\section*{Response of the pair function to removal of the Coulomb singularity}

\paragraph{What is replaced.}
Hartree atomic units are used. Lengths are in units of the Bohr radius $a_0$ and wave numbers in units of $1/a_0$, so $\ln\mu$ means $\ln(\mu a_0)$. The electrons are nonrelativistic, and $\mathbf u=\mathbf r_1-\mathbf r_2$ is the separation of two of them. Their repulsion $1/u$ is replaced by
\begin{equation}
v_\mu(u)=\frac{\operatorname{erf}(\mu u)}{u}=\frac1u-s_\mu(u),
\qquad
s_\mu(u)=\frac{\operatorname{erfc}(\mu u)}{u}.
\label{eq:split}
\end{equation}
The new interaction is finite at contact, $v_\mu(0)=2\mu/\sqrt\pi$. The removed part $s_\mu$ is positive and has a range of order $1/\mu$. Wave functions and densities without the index $\mu$ belong to the Coulomb interaction, and order symbols in $\mu$ refer to $\mu\to\infty$.

\paragraph{Three numbers from one integral.}
One integration by parts gives, for $\nu>-1$,
\begin{equation}
M(\nu)=\int_0^\infty y^\nu\operatorname{erfc}y\,dy
=\frac{2}{(\nu+1)\sqrt\pi}\int_0^\infty y^{\nu+1}e^{-y^2}dy
=\frac{\Gamma(1+\nu/2)}{(\nu+1)\sqrt\pi}.
\end{equation}
Differentiation with respect to $\nu$ inserts a factor $\ln y$. Write $\operatorname{dg}=\Gamma'/\Gamma$ for the digamma function and $\gamma$ for Euler's constant. With $\operatorname{dg}(3/2)=2-\gamma-2\ln2$,
\begin{equation}
M(0)=\frac1{\sqrt\pi},\qquad M(1)=\frac14,\qquad
M'(1)=\frac{1-\gamma-2\ln 2}{8}.
\label{eq:moments}
\end{equation}

\paragraph{The premises of the pair equation.}
Consider first a single pair whose surroundings act through a central potential $W(u)$. We take $W$ to be real, continuous, bounded and independent of $\mu$, and the screened repulsion $V=1/u+W$ to decay exponentially. The reduced mass is $1/2$, so the relative kinetic energy is $-\nabla_u^2$. The pair is in a scattering state of energy $k^2$, with the same $k>0$ for both interactions.

A triplet has an odd spatial function and vanishes at $u=0$. In a singlet, the partial wave of angular momentum $l$ starts as $u^l$. The value at coalescence therefore comes from the singlet $s$ wave $\psi_\mu(u)$. For $\chi=u\psi_\mu$ the Schr\"odinger equation reads
\begin{equation}
L\chi=s_\mu\chi,\qquad L=-\frac{d^2}{du^2}+V(u)-k^2,\qquad \chi(0)=0.
\label{eq:radial}
\end{equation}
A comparison of amplitudes needs a common normalisation. We require both $u\psi$ and $u\psi_\mu$ to oscillate with amplitude $1/k$ at large $u$, as does the $s$ wave of a plane wave of unit amplitude.

\paragraph{Where the cusp comes from.}
Let $\varphi$ solve $L\varphi=0$ with $\varphi(0)=0$ and $\varphi'(0)=1$. Its large-$u$ form, $\varphi\to\sin(ku+\delta)/(kA)$, defines a phase shift $\delta$ and a number $A>0$. The normalised Coulomb solution is then $\psi=A\varphi/u$, and $\psi(0)=A$. Near the origin $\varphi''=(1/u+W-k^2)\varphi=1+O(u)$, so that
\begin{equation}
\varphi=u+\tfrac12u^2+O(u^3),\qquad
\psi(u)=\psi(0)\left[1+\tfrac12u+O(u^2)\right].
\label{eq:cusp}
\end{equation}
This is Kato's cusp condition. The bounded quantity $W-k^2$ first enters at the next power of $u$.

\paragraph{The second solution contains a logarithm.}
Let $\eta$ be the solution of $L\eta=0$ that tends to $A\cos(ku+\delta)$. The Wronskian is constant, and its value at large $u$ is $\varphi'\eta-\varphi\eta'=1$. Hence $(\eta/\varphi)'=-1/\varphi^2=-u^{-2}+u^{-1}+O(1)$. Integrating and multiplying by $\varphi$ gives
\begin{equation}
\eta=1+u\ln u+cu+O(u^2\ln u).
\label{eq:eta}
\end{equation}
The terms $1$ and $u\ln u$ follow from the cusp. The integration constant $c$ is fixed by the condition at infinity, so it depends on $k$ and on $W$ at all distances. The forms at small and large $u$ show that $\varphi/u$ and $\eta$ are bounded on the whole half-line.

\paragraph{An equation that holds both boundary conditions.}
Let $u_<$ and $u_>$ be the smaller and the larger of $u$ and $u'$. The function $G(u,u')=\varphi(u_<)\eta(u_>)$ vanishes at $u=0$, and its slope jumps by $\varphi\eta'-\varphi'\eta=-1$ at $u=u'$. It is thus a Green function of $L$, and a solution of
\begin{equation}
f=\varphi+Kf,\qquad
(Kf)(u)=\int_0^\infty G(u,u')\,s_\mu(u')f(u')\,du'
\label{eq:integral}
\end{equation}
solves \eqref{eq:radial}. Written out,
\begin{equation}
f(u)=\varphi(u)+\eta(u)\int_0^u\varphi s_\mu f\,du'
+\varphi(u)\int_u^\infty\eta s_\mu f\,du'.
\label{eq:written}
\end{equation}
The function $u\psi_\mu$ is a constant multiple of $f$.

\paragraph{Why a singular perturbation can be iterated.}
Although $s_\mu$ diverges at the origin, it multiplies functions that vanish there. Use the norm $\|f\|=\sup|f(u)|/u$. The bounds on $\varphi/u$ and $\eta$ give $|G|\le C u_<$, with $C$ independent of $\mu$. Substituting $y'=\mu u'$ in \eqref{eq:integral} yields
\begin{equation}
\frac{|(Kf)(u)|}{u}\le C\|f\|\,\frac{h(\mu u)}{\mu},\qquad
h(y)=\frac1y\int_0^\infty\min(y,y')\operatorname{erfc}y'\,dy'.
\label{eq:bound}
\end{equation}
Replacing the minimum by either of its arguments and using \eqref{eq:moments} shows that
\begin{equation}
0<h(y)\le\min\!\left(\frac1{\sqrt\pi},\frac1{4y}\right).
\label{eq:hbound}
\end{equation}
The norm of $K$ is therefore at most $C/(\sqrt\pi\mu)$. For $\mu>C/\sqrt\pi$ the Neumann series $f=\varphi+K\varphi+K^2\varphi+\cdots$ converges, and its term $K^n\varphi$ is $O(\mu^{-n})$ in this norm.

\paragraph{The normalisation does not interfere.}
At large $u$, equation \eqref{eq:written} becomes $f\to\varphi+T\eta$, where
\begin{equation}
T=\int_0^\infty\varphi s_\mu f\,du
=\int_0^\infty u\operatorname{erfc}(\mu u)\left[1+O(u)+O(\mu^{-1})\right]du
=\frac1{4\mu^2}+O(\mu^{-3}).
\end{equation}
Define $\Delta$ by $\tan\Delta=kA^2T$. The sine and cosine then combine to $f\to\sin(ku+\delta+\Delta)/(kA\cos\Delta)$, and the normalised solution is
\begin{equation}
\psi_\mu(u)=A\cos\Delta\,\frac{f(u)}{u},\qquad
\Delta=\frac{kA^2}{4\mu^2}+O(\mu^{-3}).
\label{eq:norm}
\end{equation}
Since $\cos\Delta=1+O(\mu^{-4})$, this factor does not affect any order kept below.

\paragraph{In what sense the change is local.}
At fixed $u>0$, the part of either integral in \eqref{eq:written} that lies beyond $u$ decays like a Gaussian in $\mu$. Consequently
\begin{equation}
\psi_\mu(u)-\psi(u)=\frac{A\,\eta(u)}{4\mu^2u}+O(\mu^{-3})
\qquad(u>0\text{ fixed}).
\label{eq:outer}
\end{equation}
The pair function changes at all distances in order $\mu^{-2}$. By \eqref{eq:bound} and \eqref{eq:hbound}, a change of order $\mu^{-1}$ is confined to distances of order $1/\mu$.

\paragraph{The shape near coalescence.}
Now hold $y=\mu u$ fixed. In $K\varphi$ the factor $\operatorname{erfc}(\mu u')$ restricts $u'$ to order $1/\mu$ as well. By \eqref{eq:cusp} and \eqref{eq:eta} we may put $G=u_<$ and $\varphi(u')=u'$, with a relative error $O(\mu^{-1}\ln\mu)$ in the integral. What remains is the integral that defines $h$:
\begin{equation}
\frac{(K\varphi)(u)}{u}=\frac{h(y)}{\mu}+O(\mu^{-2}\ln\mu).
\label{eq:first}
\end{equation}
To evaluate $h$, split its integral at $y'=y$ and integrate each piece by parts:
\begin{align}
\int_0^y y'\operatorname{erfc}y'\,dy'
&=\frac{y^2}{2}\operatorname{erfc}y+\frac14\operatorname{erf}y-\frac{y\,e^{-y^2}}{2\sqrt\pi},\\
\int_y^\infty\operatorname{erfc}y'\,dy'
&=\frac{e^{-y^2}}{\sqrt\pi}-y\operatorname{erfc}y.
\end{align}
The first piece divided by $y$, added to the second, is
\begin{equation}
h(y)=\frac{e^{-y^2}}{2\sqrt\pi}+\frac{\operatorname{erf}y}{4y}-\frac y2\operatorname{erfc}y.
\label{eq:h}
\end{equation}
The Coulomb solution contributes $\varphi/u=1+y/(2\mu)+O(\mu^{-2})$. With $F=y/2+h$ the sum is
\begin{equation}
\begin{gathered}
\psi_\mu(y/\mu)=\psi(0)\left[1+\frac{F(y)}{\mu}+O(\mu^{-2}\ln\mu)\right],\\
F(y)=\frac y2\operatorname{erf}y+\frac{e^{-y^2}}{2\sqrt\pi}+\frac{\operatorname{erf}y}{4y}.
\end{gathered}
\label{eq:inner}
\end{equation}
The profile $F$ contains neither $W$ nor $k$. It is even in $y$ and begins as $F=(1+y^2/3+\cdots)/\sqrt\pi$. The cusp is thus replaced by a parabola whose minimum lies above $\psi(0)$, by $\psi(0)/(\sqrt\pi\mu)$ to leading order.

The scaled amplitude $\mu[\psi_\mu(y/\mu)/\psi(0)-1]$ tends at large $\mu$ to $F(y)$, which is plotted against $y=\mu u$ together with the Coulomb cusp $y/2$ and their difference $h$; the curves hold for every admissible $W$ and $k$. The profile starts with zero slope at $1/\sqrt\pi$ and approaches the Coulomb line from above. The difference is largest at coalescence and falls off only as $1/(4y)$.

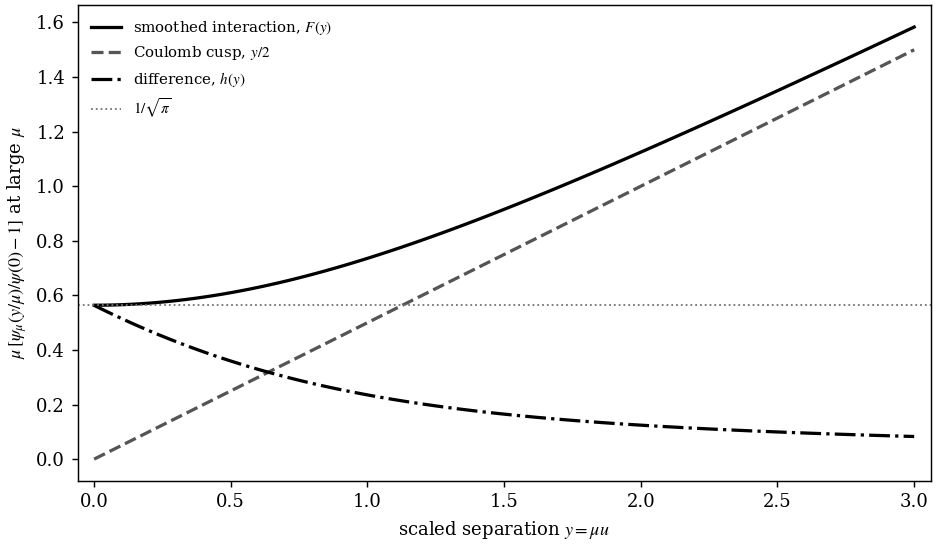

\paragraph{Why the constant in $F$ is not free.}
Inserting \eqref{eq:inner} into the Schr\"odinger equation and collecting the terms of order $\mu$ gives
\begin{equation}
F''+\frac2yF'=\frac{\operatorname{erf}y}{y}.
\end{equation}
This local equation is also solved by $F$ plus any constant, so it cannot determine the value at coalescence. The large-$y$ form does: $F=y/2+1/(4y)$, up to terms with Gaussian decay. The first term reproduces the Coulomb cusp, and the second joins \eqref{eq:outer}, since $\eta(0)=1$. An added constant would leave a change of order $1/\mu$ that persists as $y\to\infty$, in contradiction with \eqref{eq:bound} and \eqref{eq:hbound}.

\paragraph{Why two different powers of $\mu$ appear.}
The phase shift samples $s_\mu$ with a weight that is finite at the origin. The amplitude at coalescence samples it with the singular part $1/(4\pi u)$ of the three-dimensional Green function. The two integrals are
\begin{equation}
\int s_\mu\,d^3u=\frac{\pi}{\mu^2},\qquad
\int\frac{s_\mu}{4\pi u}\,d^3u=\frac1{\sqrt\pi\,\mu}.
\end{equation}
This is why the phase responds in second order and $\psi_\mu(0)$ in first order.

\paragraph{The size of the remainder.}
Divide \eqref{eq:written} by $u$ and let $u\to0$. The first integral is $O(u^2)$ and drops out, which leaves
\begin{equation}
f'(0)=1+\int_0^\infty\eta s_\mu\varphi\,du+\int_0^\infty\eta s_\mu K\varphi\,du+O(\mu^{-3}).
\end{equation}
By \eqref{eq:cusp} and \eqref{eq:eta}, $\eta\varphi/u=1+u\ln u+(c+\tfrac12)u+O(u^2\ln u)$. On substituting $u=y/\mu$, the logarithm splits into $\ln y-\ln\mu$, so
\begin{equation}
\int_0^\infty\eta s_\mu\varphi\,du
=\frac{M(0)}{\mu}+\frac{M'(1)+(c+\frac12-\ln\mu)M(1)}{\mu^2}+O(\mu^{-3}\ln\mu).
\end{equation}
In the next integral, \eqref{eq:first} and $\eta(0)=1$ give $J/\mu^2+O(\mu^{-3}\ln\mu)$, with the pure number
\begin{equation}
J=\int_0^\infty h(y)\operatorname{erfc}y\,dy=0.2254.
\end{equation}
Collecting these terms with \eqref{eq:moments} and \eqref{eq:norm}, we obtain
\begin{equation}
\begin{gathered}
\psi_\mu(0)=\psi(0)\left[1+\frac1{\sqrt\pi\,\mu}-\frac{\ln\mu}{4\mu^2}+\frac{B}{\mu^2}+O(\mu^{-3}\ln\mu)\right],\\
B=\frac c4+\frac{2-\gamma-2\ln2}{8}+J.
\end{gathered}
\label{eq:amplitude}
\end{equation}
The remainder after the first-order term is of order $\mu^{-2}\ln\mu$. The coefficients of $\mu^{-1}$ and of $\mu^{-2}\ln\mu$ are the same for every admissible $W$ and $k$. The surroundings first enter the ratio in $B$, through $c$.

\paragraph{From the amplitude to the on-top density.}
Let the on-top pair density $P(\mathbf r,\mathbf r)$ be a sum or integral of $|\psi(0)|^2$ over pair states. We take the weights to be positive and independent of $\mu$, and the remainder in \eqref{eq:amplitude} to be uniform over the states. Squaring doubles each correction and adds the square of the first-order term:
\begin{equation}
P_\mu(\mathbf r,\mathbf r)=P(\mathbf r,\mathbf r)
\left[1+\frac2{\sqrt\pi\,\mu}-\frac{\ln\mu}{2\mu^2}
+\frac{2\bar B+1/\pi}{\mu^2}+O(\mu^{-3}\ln\mu)\right].
\label{eq:ontop}
\end{equation}
Here $\bar B$ is the mean of $B$, each state being counted in proportion to its contribution to $P(\mathbf r,\mathbf r)$. The leading correction is positive: at large $\mu$ the Coulomb hole is shallower at its centre.

\paragraph{What must be assumed for $N$ electrons.}
Let $\Psi$ and $\Psi_\mu$ be normalised eigenfunctions, with energies $E$ and $E_\mu$, in the same external potential of point nuclei and a bounded background. Let $X$ collect the midpoint of electrons 1 and 2, the other positions and the spins. Fix $X$ and a ball $u\le\rho$ in which no other two particles meet. Write the Hamiltonian as $-\nabla_u^2+v_\mu(u)+H'_\mu$. Subtracting the two Schr\"odinger equations gives, for $D=\Psi_\mu-\Psi$,
\begin{equation}
-\nabla_u^2D=s_\mu\Psi_\mu-\frac Du-Y,\qquad
Y=(H'_\mu-E_\mu)\Psi_\mu-(H'-E)\Psi.
\end{equation}
We now take as a premise the kind of bound that was proved for the single pair: $|D|+|Y|\le C_X\,h(\mu u)/\mu$ in the ball, with $C_X$ independent of $\mu$. Green's formula for the centre of the ball, with angle brackets for the average over directions of $\mathbf u$, is
\begin{equation}
D(0)=\langle D\rangle_{u=\rho}
+\int_0^\rho u\left(1-\frac u\rho\right)
\left\langle s_\mu\Psi_\mu-\frac Du-Y\right\rangle du.
\end{equation}
By \eqref{eq:hbound}, the surface term and the term in $Y$ are $O(\mu^{-2})$. The term in $D/u$ is at most $C_X\mu^{-2}\int_0^{\mu\rho}h\,dy=O(\mu^{-2}\ln\mu)$. By Kato's theorem $\Psi$ is locally Lipschitz continuous, so $\Psi_\mu=\Psi(0,X)+O(u)+O(\mu^{-1})$. The term in $s_\mu$ is therefore $\Psi(0,X)M(0)/\mu+O(\mu^{-2})$, and
\begin{equation}
\Psi_\mu(0,X)=\Psi(0,X)\left[1+\frac1{\sqrt\pi\,\mu}\right]+O(\mu^{-2}\ln\mu).
\end{equation}
The on-top density is $N(N-1)$ times $|\Psi(0,X)|^2$, summed over spins and integrated over $\mathbf r_3,\dots,\mathbf r_N$. Assume further that the remainder has the same order in the $L^2$ norm over these variables. The Cauchy--Schwarz inequality then bounds the cross term in the square, and
\begin{equation}
P_\mu(\mathbf r,\mathbf r)=P(\mathbf r,\mathbf r)\left[1+\frac2{\sqrt\pi\,\mu}\right]+O(\mu^{-2}\ln\mu).
\end{equation}
Under these two premises the first-order factor depends neither on $N$, nor on the external potential, nor on the state.

\paragraph{Illustration: a pair model of jellium.}
Take a model metal, spin-unpolarised jellium with an assumed density parameter $r_s=2.0$. Its density is $n=3/(4\pi r_s^3)$, or 201 nm$^{-3}$, and its Fermi wave number is $k_F=(9\pi/4)^{1/3}/r_s=0.960$. Each pair of occupied plane waves is assumed to scatter independently in the Hulth\'en potential
\begin{equation}
V(u)=\frac{\lambda}{e^{\lambda u}-1},\qquad \lambda=\frac3{r_s}=1.5.
\end{equation}
This assumed $\lambda$ makes $W(0)=-\lambda/2$ equal to $-3/(2r_s)$, the potential energy of an electron at the centre of a uniform sphere of unit positive charge and radius $r_s$. The screening $W$ is held fixed as $\mu$ varies. All numbers below belong to this model.

With $z=e^{-\lambda u}$ and a factor $e^{iku}$ split off, the Coulomb-case equation $L\chi=0$ becomes the hypergeometric equation. The solution that tends to $e^{iku}$ is
\begin{equation}
\begin{gathered}
w(u)=e^{iku}\,{}_2F_1(a,b;1+a+b;z),\\
a=\frac{i(q-k)}{\lambda},\qquad b=-\frac{i(q+k)}{\lambda},\qquad q=\sqrt{k^2+\lambda}.
\end{gathered}
\end{equation}
Gauss's theorem gives $w(0)=\Gamma(1+a+b)/[\Gamma(1+a)\Gamma(1+b)]$. Evaluating the Wronskian $w\varphi'-w'\varphi$ at zero and at infinity gives $w(0)=e^{-i\delta}/A$, and hence $\eta=\operatorname{Re}[w(u)/w(0)]$. We use $|\Gamma(1+it)|^2=\pi t/\sinh\pi t$ for $A$, and for $c$ the logarithmic expansion of ${}_2F_1$ at $z=1$, with $ab=1/\lambda$:
\begin{align}
A^2&=\frac{\pi}{2k}\,\frac{\sinh(2\pi k/\lambda)}{\sinh[\pi(q-k)/\lambda]\,\sinh[\pi(q+k)/\lambda]},\label{eq:A}\\
c&=\ln\lambda+2\gamma-1+\operatorname{Re}\left[\operatorname{dg}(1+a)+\operatorname{dg}(1+b)\right].\label{eq:c}
\end{align}
For a pair with $k=k_F/2$ these give $A^2=0.200$, $c=0.522$ and $B=0.361$.

To obtain $\psi_\mu(0)$ without the expansion, solve \eqref{eq:radial} numerically with $\chi(0)=0$ and $\chi'(0)=1$ up to $u=5/\mu$, and drop $s_\mu$ beyond that point. There the Wronskian gives $\psi_\mu(0)=1/|w\chi'-w'\chi|$. Define the ratio $R_\mu=\psi_\mu(0)^2/\psi(0)^2$ and the scaled remainder $Q_\mu=\mu^2[R_\mu-1-2/(\sqrt\pi\mu)]$. The square of \eqref{eq:amplitude} predicts $Q_\mu=2B+1/\pi-\tfrac12\ln\mu+O(\mu^{-1}\ln\mu)$.

\begin{center}
\begin{tabular}{rrrrr}
\hline
$\mu$ & $R_\mu$, numerical & $1+2/(\sqrt\pi\mu)$ & $Q_\mu$, numerical & $Q_\mu$, predicted\\
\hline
20 & 1.054902 & 1.056419 & $-0.607$ & $-0.458$\\
80 & 1.013916 & 1.014105 & $-1.206$ & $-1.152$\\
320 & 1.003508 & 1.003526 & $-1.863$ & $-1.845$\\
\hline
\end{tabular}
\end{center}

The scaled remainder falls from row to row, following the logarithm. In each row its numerical and predicted values differ by less than $2\mu^{-1}\ln\mu$.

It remains to average over the Fermi sea. The relative wave number is $k=|\mathbf k_1-\mathbf k_2|/2=xk_F$, with $0\le x\le1$. Two Fermi spheres whose centres are $2k$ apart share the fraction $1-3x/2+x^3/2$ of their volume. Multiplying by the shell factor $x^2$ and normalising gives the distribution $p(x)$ below. One quarter of all pairs are singlets, and symmetrisation doubles their density at contact, so the pair distribution function at contact is
\begin{equation}
g(0)=\frac{P(\mathbf r,\mathbf r)}{n^2}=\frac12\int_0^1p(x)A^2\,dx,\qquad
p(x)=24x^2\left(1-\frac32x+\frac12x^3\right).
\end{equation}
The remainder is uniform in $k$, as \eqref{eq:ontop} requires. Indeed, $w(u)/w(0)$ is continuous in $k$ down to $k=0$, which keeps $\eta$ and $c$ bounded, and Gronwall's inequality gives $|\varphi|/u\le\exp\int_0^\infty u'V(u')\,du'$ for every $k$.

Equations \eqref{eq:A} and \eqref{eq:c} then yield $g(0)=0.1030$ and $\bar B=0.365$. At $\mu=20$ the first-order term raises the on-top value by 5.64 per cent, to 0.1088. With the logarithmic and $\mu^{-2}$ terms of \eqref{eq:ontop} included, the rise is 5.53 per cent and $g_\mu(0)=0.1087$.